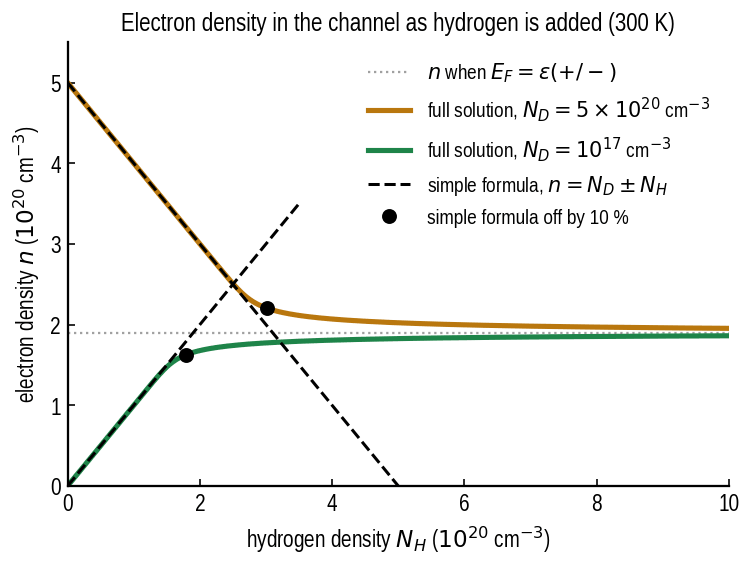

*Model n-type oxide channel, roughly like SnO₂, with hydrogen in equilibrium. Densities are in 10²⁰ cm⁻³: $n$ electrons, $N_D$ background donors, $N_H$ hydrogen.*

**Left ends of the solid curves.** Each hydrogen gives one electron on green (H⁺) and takes one on orange (H⁻). Counting is enough: $n=N_D+N_H$ or $n=N_D-N_H$.

**Black dots.** For 10 % accuracy, stop counting at $N_H\approx1.8$ on green and $3.0$ on orange.

**Dashed lines meeting the dotted line.** Each dot sits just left of such a meeting. The dotted line marks the density at which the Fermi level $E_F$ reaches $\varepsilon(+/-)$, where H⁺ and H⁻ are equally common. The range is therefore nearly the hydrogen needed to carry $n$ from its starting value to that line.

**Crossing of the dashed lines.** Both formulas predict $n=2.5$ here. Orange agrees closely. Drop straight down to green: its formula is more than 40 % too high. The same dose can be safe in one channel and excessive in the other.

**Right edge.** Replace counting by the dotted value, good to about 3 % for both channels. Its height rests on an assumed $\varepsilon(+/-)$, 0.4 eV above the conduction-band edge, and a parabolic band; another host would shift both ranges.